# Worked problem: does a zinc whisker buckle or pierce a solder mask?

## Statement

A straight single-crystal zinc whisker of radius $a$ = 2 µm grows across a gap of width $L$ and meets the epoxy solder mask on the opposite surface at right angles. Growth continues after contact, so the compressive axial force $P$ rises slowly from zero.

Model:

- The whisker is a uniform, linearly elastic Euler–Bernoulli rod of circular section. Slopes are small; shear deformation and the change of length under load are left out.
- The root is clamped. The tip is pinned: it cannot slide and carries no moment.
- The mask is rigid until the mean contact pressure $P/\pi a^2$ reaches the puncture pressure $H$, and is pierced at that pressure. Take $H$ = 200 MPa, an assumed parameter of a model mask.
- The whisker has the stiffness constants of bulk hcp zinc (compiled room-temperature values, listed by Blaschke; axis 3 is the $c$ axis):

| $C_{11}$ | $C_{12}$ | $C_{13}$ | $C_{33}$ |
|---|---|---|---|
| 163.68 GPa | 36.4 GPa | 53 GPa | 63.47 GPa |

Tasks:

1. Derive the length $L_c$ above which the whisker buckles before it pierces.
2. Evaluate $L_c$ for growth along the $c$ axis and for growth in the basal plane.
3. Decide the outcome for gaps of 40, 80 and 160 µm.
4. For the widest gap, find the radius below which both orientations buckle first.

## Solution

### 1. Critical length

Let $z$ run from the root ($z=0$) to the tip ($z=L$), and let $w(z)$ be the lateral deflection. A fibre at distance $y$ from the neutral plane has bending strain $-yw''$. With $E$ the Young's modulus along the whisker, the bending moment is $M=EIw''$, where

$$I=\int y^2\,dA=\int_0^a\!\!\int_0^{2\pi}r^3\sin^2\varphi\,d\varphi\,dr=\frac{\pi a^4}{4}.$$

Lateral force balance on a deflected element gives $M''+Pw''=0$, so

$$w''''+k^2w''=0,\qquad k^2=\frac{P}{EI}.$$

The general solution combines $\sin kz$, $\cos kz$, $z$ and a constant. The clamp, $w(0)=w'(0)=0$, leaves

$$w=A(\sin kz-kz)+B(\cos kz-1).$$

The pin requires $w(L)=0$ and $w''(L)=0$. With $x=kL$,

$$A(\sin x-x)+B(\cos x-1)=0,\qquad A\sin x+B\cos x=0.$$

A bent shape exists when the determinant vanishes:

$$D(x)=\sin x-x\cos x=0,\quad\text{that is,}\quad\tan x=x.$$

Since $D(0)=0$ and $D'=x\sin x$, $D$ rises to $\pi$ at $x=\pi$ and then falls to $-1$ at $x=3\pi/2$. The first positive root lies between these points: $x_1$ = 4.4934. The buckling force and the piercing force are

$$P_b=\frac{x_1^2EI}{L^2}=\frac{\pi x_1^2Ea^4}{4L^2},\qquad P_p=\pi a^2H.$$

The rising force reaches the smaller of the two first. Buckling comes first if $P_b<P_p$, which gives

$$\boxed{L>L_c=\frac{x_1}{2}\,a\sqrt{\frac{E}{H}}},\qquad \frac{x_1}{2}=2.25.$$

### 2. Moduli and numbers

Hooke's law for the normal components in a hexagonal crystal reads

$$\begin{aligned}\sigma_1&=C_{11}\varepsilon_1+C_{12}\varepsilon_2+C_{13}\varepsilon_3,\\ \sigma_2&=C_{12}\varepsilon_1+C_{11}\varepsilon_2+C_{13}\varepsilon_3,\\ \sigma_3&=C_{13}(\varepsilon_1+\varepsilon_2)+C_{33}\varepsilon_3.\end{aligned}$$

The side of the whisker is free, so each fibre is in uniaxial stress.

**Along $c$.** Setting $\sigma_1=\sigma_2=0$ gives $\varepsilon_1=\varepsilon_2=-C_{13}\varepsilon_3/(C_{11}+C_{12})$. Then

$$E_\parallel=\frac{\sigma_3}{\varepsilon_3}=C_{33}-\frac{2C_{13}^2}{C_{11}+C_{12}}=35.4\ \text{GPa}.$$

**In the basal plane.** Hexagonal elasticity is isotropic in this plane, so take axis 1, with $\sigma_2=\sigma_3=0$. The third equation gives $\varepsilon_3=-C_{13}(\varepsilon_1+\varepsilon_2)/C_{33}$. The difference and the sum of the first two then give $\varepsilon_1-\varepsilon_2$ and $\varepsilon_1+\varepsilon_2$, whose mean is $\varepsilon_1$:

$$\frac{1}{E_\perp}=\frac{\varepsilon_1}{\sigma_1}=\frac12\left[\frac{1}{C_{11}-C_{12}}+\frac{1}{C_{11}+C_{12}-2C_{13}^2/C_{33}}\right],$$

so $E_\perp$ = 119 GPa.

The critical lengths against the model mask are

$$L_{c,\parallel}=2.25\times 2\ \mu\text{m}\times\sqrt{\frac{35.4\ \text{GPa}}{0.200\ \text{GPa}}}=59.8\ \mu\text{m},$$

$$L_{c,\perp}=2.25\times 2\ \mu\text{m}\times\sqrt{\frac{119\ \text{GPa}}{0.200\ \text{GPa}}}=110\ \mu\text{m}.$$

Their ratio, $\sqrt{E_\perp/E_\parallel}$ = 1.83, is independent of $a$ and $H$.

At $L=L_c$ the axial stress at buckling equals $H$. The premise of linear elasticity must therefore hold up to a strain $H/E$, which is 0.565 % along $c$ and 0.168 % in the basal plane.

### 3. The three gaps

The section has area $\pi a^2$ = 12.6 µm² and $I$ = 12.6 µm⁴. The piercing force is the same for all gaps:

$$P_p=12.6\ \mu\text{m}^2\times 200\ \text{MPa}=2.51\ \text{mN}.$$

Compare it with $P_b=x_1^2EI/L^2$:

| $L$ (µm) | $P_b$ along $c$ (mN) | First event | $P_b$ in basal plane (mN) | First event |
|---|---|---|---|---|
| 40 | 5.61 | pierces | 18.9 | pierces |
| 80 | 1.40 | buckles | 4.71 | pierces |
| 160 | 0.351 | buckles | 1.18 | buckles |

At the middle gap $L_{c,\parallel}<L<L_{c,\perp}$, so the growth direction decides the outcome.

The buckling force $P_b$ is plotted on a logarithmic scale against the gap width for both growth directions, with $a$ = 2 µm and $H$ = 200 MPa held fixed. Each curve falls as $1/L^2$ and drops below the piercing force $P_p$ = 2.51 mN at its critical length, 59.8 µm along $c$ and 110 µm in the basal plane. Both orientations pierce in narrower gaps and both buckle in wider ones; between the two lengths only the whisker grown along $c$ buckles first.

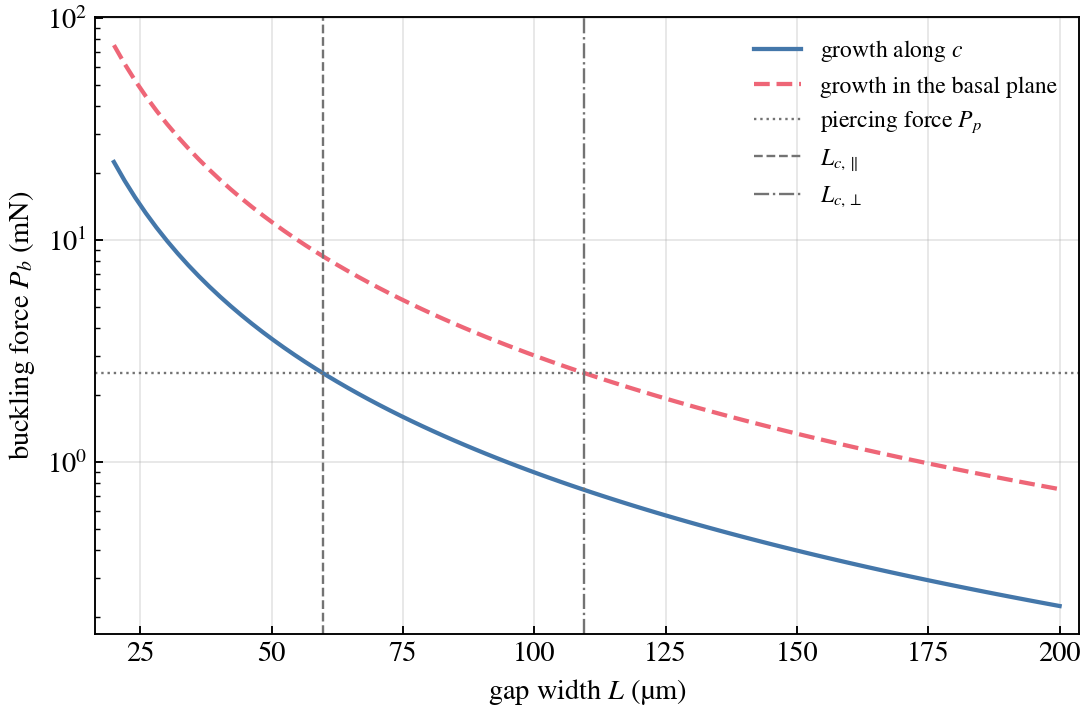

### 4. Limiting radius

Solve $L>L_c$ for $a$. The stiffer orientation, $E_\perp$, sets the tighter bound:

$$a<a_{\max}=\frac{2L}{x_1}\sqrt{\frac{H}{E_\perp}}=\frac{2\times 160\ \mu\text{m}}{4.49}\sqrt{\frac{0.200\ \text{GPa}}{119\ \text{GPa}}}=2.92\ \mu\text{m}.$$

The bound is an upper one because $P_b\propto a^4$ while $P_p\propto a^2$. Across the 160 µm gap, whiskers of either orientation with radius below 2.92 µm buckle before they pierce the model mask.